## Cross-section of a laser-written copper line

A laser beam focused on a flat substrate decomposes the vapour of a copper diketonate and deposits copper. The beam moves at constant speed $v$ along $x$, and $y$ is measured across the line. The beam centre is at $(vt,0)$ at time $t$. The deposit height is measured along the substrate normal. The local growth rate, in height per time, is taken as

$$
G(r)=G_0\,e^{-r^2/b^2},\qquad r^2=(x-vt)^2+y^2 .
$$

Here $G_0$ is the rate at the spot centre, and $b$ is the radius at which the growth rate, not the light intensity, has dropped to $1/e$ of $G_0$. Three premises hold throughout:

- $G_0$ and $b$ are unchanged by the copper already deposited.
- The growth pattern moves rigidly with the beam.
- The line is written in one scan that extends far to both sides of the section considered, taken as $-\infty<t<\infty$ in the continuous case.

### General statement

A point $(x,y)$ collects height while the whole growth pattern passes over it:

$$
h(y)=\int_{-\infty}^{\infty}G_0\,e^{-[(x-vt)^2+y^2]/b^2}\,dt .
$$

The factor $e^{-y^2/b^2}$ does not depend on time. With $\xi=(vt-x)/b$ and $dt=(b/v)\,d\xi$, the remaining integral is $(b/v)\int e^{-\xi^2}d\xi=\sqrt{\pi}\,b/v$. Hence

$$
h(y)=h_0\,e^{-y^2/b^2},\qquad h_0=\frac{\sqrt{\pi}\,G_0 b}{v}.
$$

A second Gaussian integral, now over $y$, gives the cross-sectional area:

$$
A=\int_{-\infty}^{\infty}h(y)\,dy=\sqrt{\pi}\,b\,h_0=\frac{\pi b^2G_0}{v}.
$$

Eliminating $b$ between $h_0$ and $A$ leaves

$$
A=\frac{v\,h_0^2}{G_0}.
$$

The full width at half height is $2b\sqrt{\ln 2}$. It contains neither $v$ nor $G_0$: doubling the speed halves the height and the area and leaves the width as it was.

### A model with three rows

The surface is now divided into square cells of side $a$. The beam rests at the centre of a cell on the axis for a time $\tau=a/v$, then jumps to the next cell, so its mean speed is $v$. Rows are numbered by $j$ across the line, and $k$ is the offset, in cells along the scan, between the beam and the column considered. Each cell grows with a flat top. Its rate is the Gaussian taken at the cell centre if the cell is at most one step away in each direction, and zero otherwise:

$$
G_{jk}=G_0\,q^{\,j^2+k^2},\qquad j,k\in\{-1,0,1\},\qquad q=e^{-a^2/b^2}.
$$

Three is the smallest number of rows, placed symmetrically about the axis, that gives two different heights: a single row has one height, and two rows placed in this way have equal heights. The same pattern is used along the scan because the spot is circular.

Written as a matrix, with $j$ numbering the matrix rows and $k$ the matrix columns, the growth pattern is

$$
\mathbf G=G_0\begin{pmatrix}q^2&q&q^2\\ q&1&q\\ q^2&q&q^2\end{pmatrix}
=G_0\,\mathbf w\,\mathbf w^{\mathsf T},\qquad
\mathbf w=\begin{pmatrix}q\\1\\q\end{pmatrix}.
$$

During the scan every column of cells receives three dwells, one for each $k$. The final heights are therefore $\tau$ times the sums over $k$:

$$
\begin{pmatrix}h_{-1}\\h_0\\h_1\end{pmatrix}
=\tau\,\mathbf G\begin{pmatrix}1\\1\\1\end{pmatrix}
=\frac{G_0\,aS}{v}\begin{pmatrix}q\\1\\q\end{pmatrix},\qquad S=1+2q .
$$

The matrix has rank one, so the sum over dwells multiplies all three rows by the same number $S$. The finished line thus has the same height ratios as the growth rate across the resting spot:

$$
\frac{h_{\pm1}}{h_0}=q=e^{-a^2/b^2}.
$$

This is the value of $e^{-y^2/b^2}$ at $y=\pm a$, for any cell size. The area is that of three rectangles of width $a$:

$$
A_3=a\,(h_{-1}+h_0+h_1)=\frac{G_0\,(aS)^2}{v}=\frac{v\,h_0^2}{G_0}.
$$

The relation between area, peak height and speed is the one found for the continuous beam, again for any $a$. Its origin is the same in both cases. The one-dimensional sum $aS$, or the integral $\sqrt{\pi}\,b$, enters once through the motion along $x$ and once more through the summation across $y$.

### The cell size at which the two descriptions agree

The model's peak height equals $\sqrt{\pi}\,G_0b/v$ when $aS=\sqrt{\pi}\,b$. With $u=a/b$ this condition reads

$$
f(u)=u\left(1+2e^{-u^2}\right)=\sqrt{\pi}.
$$

It has one positive solution. The derivative is

$$
f'(u)=1+2(1-2u^2)\,e^{-u^2}.
$$

With $z=u^2$, the function $(1-2z)e^{-z}$ has the derivative $(2z-3)e^{-z}$, so its minimum lies at $z=3/2$ and equals $-2e^{-3/2}$. Therefore $f'(u)\ge 1-4e^{-3/2}$, and this bound is positive, with the value 0.107. Since $f$ rises steadily from zero without limit, it passes $\sqrt{\pi}$ once, at

$u_*=$ 1.2355, where $q=$ 0.2173.

At this cell size the nine-cell growth pattern reproduces four quantities of the continuous line: the height on the axis, the heights at $y=a$ and $y=-a$, and the area. The heights follow from $aS=\sqrt{\pi}\,b$ together with the ratio $q$, and the area follows from $A_3=G_0(aS)^2/v$.

The agreement in area does not mean that the profiles coincide between the row centres. The three rectangles end at $|y|=3a/2$, while the Gaussian has the fraction $\operatorname{erfc}(3u_*/2)$ of its area beyond these edges, which is 0.88 %. As the total areas are equal, the rectangles hold more area inside the strip than the Gaussian does there, by this same amount.

### Numbers for a model copper line

Take an assumed central growth rate $G_0=$ 200 nm/s, an assumed radius $b=$ 2 µm and a scan speed $v=$ 10 µm/s. The matching cell side is $a=u_*b=$ 2.47 µm, and the dwell time is $\tau=$ 0.247 s. The column of cells at $x=0$ grows as follows.

| Beam position during the dwell | Axis height afterwards | Height of each side row afterwards |
|---|---|---|
| one cell before the column | $G_0\tau q$ = 10.7 nm | $G_0\tau q^2$ = 2.33 nm |
| on the column | $G_0\tau(1+q)$ = 60.2 nm | $G_0\tau q(1+q)$ = 13.1 nm |
| one cell past the column | $G_0\tau(1+2q)$ = 70.9 nm | $G_0\tau q(1+2q)$ = 15.4 nm |

The general formulas give $h(0)=$ 70.9 nm, $h(\pm a)=$ 15.4 nm and $A=$ 0.251 µm². The last line of the table repeats the two heights, and the three rectangles give $A_3=$ 0.251 µm². The full width of the Gaussian at half height is 3.33 µm. These values belong to the assumed growth pattern, not to a particular copper precursor.

### Other cell sizes and the continuous limit

For a general $u$, let $\rho$ be the ratio of the model's peak height to $\sqrt{\pi}\,G_0b/v$:

$$
\rho(u)=\frac{u}{\sqrt{\pi}}\left(1+2e^{-u^2}\right).
$$

The area ratio is $\rho^2$, because both areas equal $v h_0^2/G_0$ with their own $h_0$. As $u\to0$ at fixed $b$, $\rho$ tends to zero: the patch of three by three cells shrinks and covers ever less of the spot.

The continuous result is recovered when the cut-off is removed before the cells are made small. With all integer offsets kept, the Poisson summation formula for a Gaussian gives the height ratio

$$
\rho_\infty(u)=\frac{u}{\sqrt{\pi}}\sum_{n=-\infty}^{\infty}e^{-n^2u^2}
=1+2\sum_{m=1}^{\infty}e^{-\pi^2m^2/u^2}.
$$

Every term of the last sum vanishes as $u\to0$, and so does the sum, so that $\rho_\infty\to1$. The heights and the area then become those of the general statement.

| $u=a/b$ | Three rows, height ratio $\rho$ | Three rows, area ratio $\rho^2$ | All rows, height ratio $\rho_\infty$ |
|---|---|---|---|
| 1/2 | 0.7215 | 0.5205 | 1.0000 |
| 1 | 0.9793 | 0.9590 | 1.0001 |
| $u_*$ | 1.0000 | 1.0000 | 1.0031 |
| 3/2 | 1.0247 | 1.0500 | 1.0249 |

The two ratios differ by the terms that the three-row model omits:

$$
\rho_\infty(u)-\rho(u)=\frac{2u}{\sqrt{\pi}}\sum_{n=2}^{\infty}e^{-n^2u^2}.
$$

At $u_*$, where $\rho=1$, this omitted part equals the excess $\rho_\infty-1$ caused by the finite cell size. Each is 0.31 % of the continuous peak height, and they cancel.

The peak height from three rows is compared with that from all rows as the cell size varies, each divided by the continuous value $\sqrt{\pi}\,G_0b/v$ at the same fixed $G_0$, $b$ and $v$. For small cells $\rho$ falls towards zero while $\rho_\infty$ stays at one; for large cells the two curves merge and rise above one together. The three-row curve crosses the continuous value at $u_*=$ 1.24.

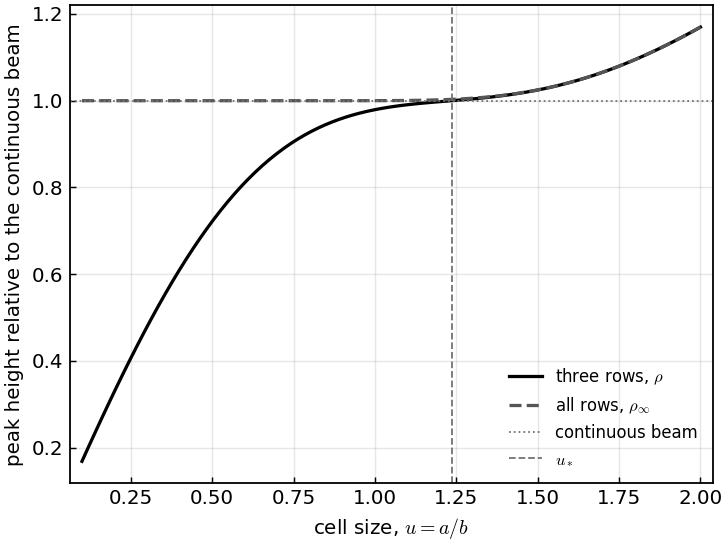

### Problem: growth parameters from a finished line

A line written in one scan at 5 µm/s has a Gaussian profile with peak height 90 nm and cross-sectional area 0.4 µm². Find $G_0$ and $b$ under the premises above.

**Solution.** The ratio of area to peak height is $A/h_0=\sqrt{\pi}\,b$, and the relation $A=vh_0^2/G_0$ contains no radius. Hence

$$
b=\frac{A}{\sqrt{\pi}\,h_0},\qquad G_0=\frac{v\,h_0^2}{A}.
$$

The readings give $b=$ 2.51 µm and $G_0=$ 101 nm/s. In the three-row model the same two readings give $aS=A_3/h_0=$ 4.44 µm and the same $G_0$, whatever the cell size. The choice $a=u_*b$ turns this value of $aS$ into the radius $b$ just found.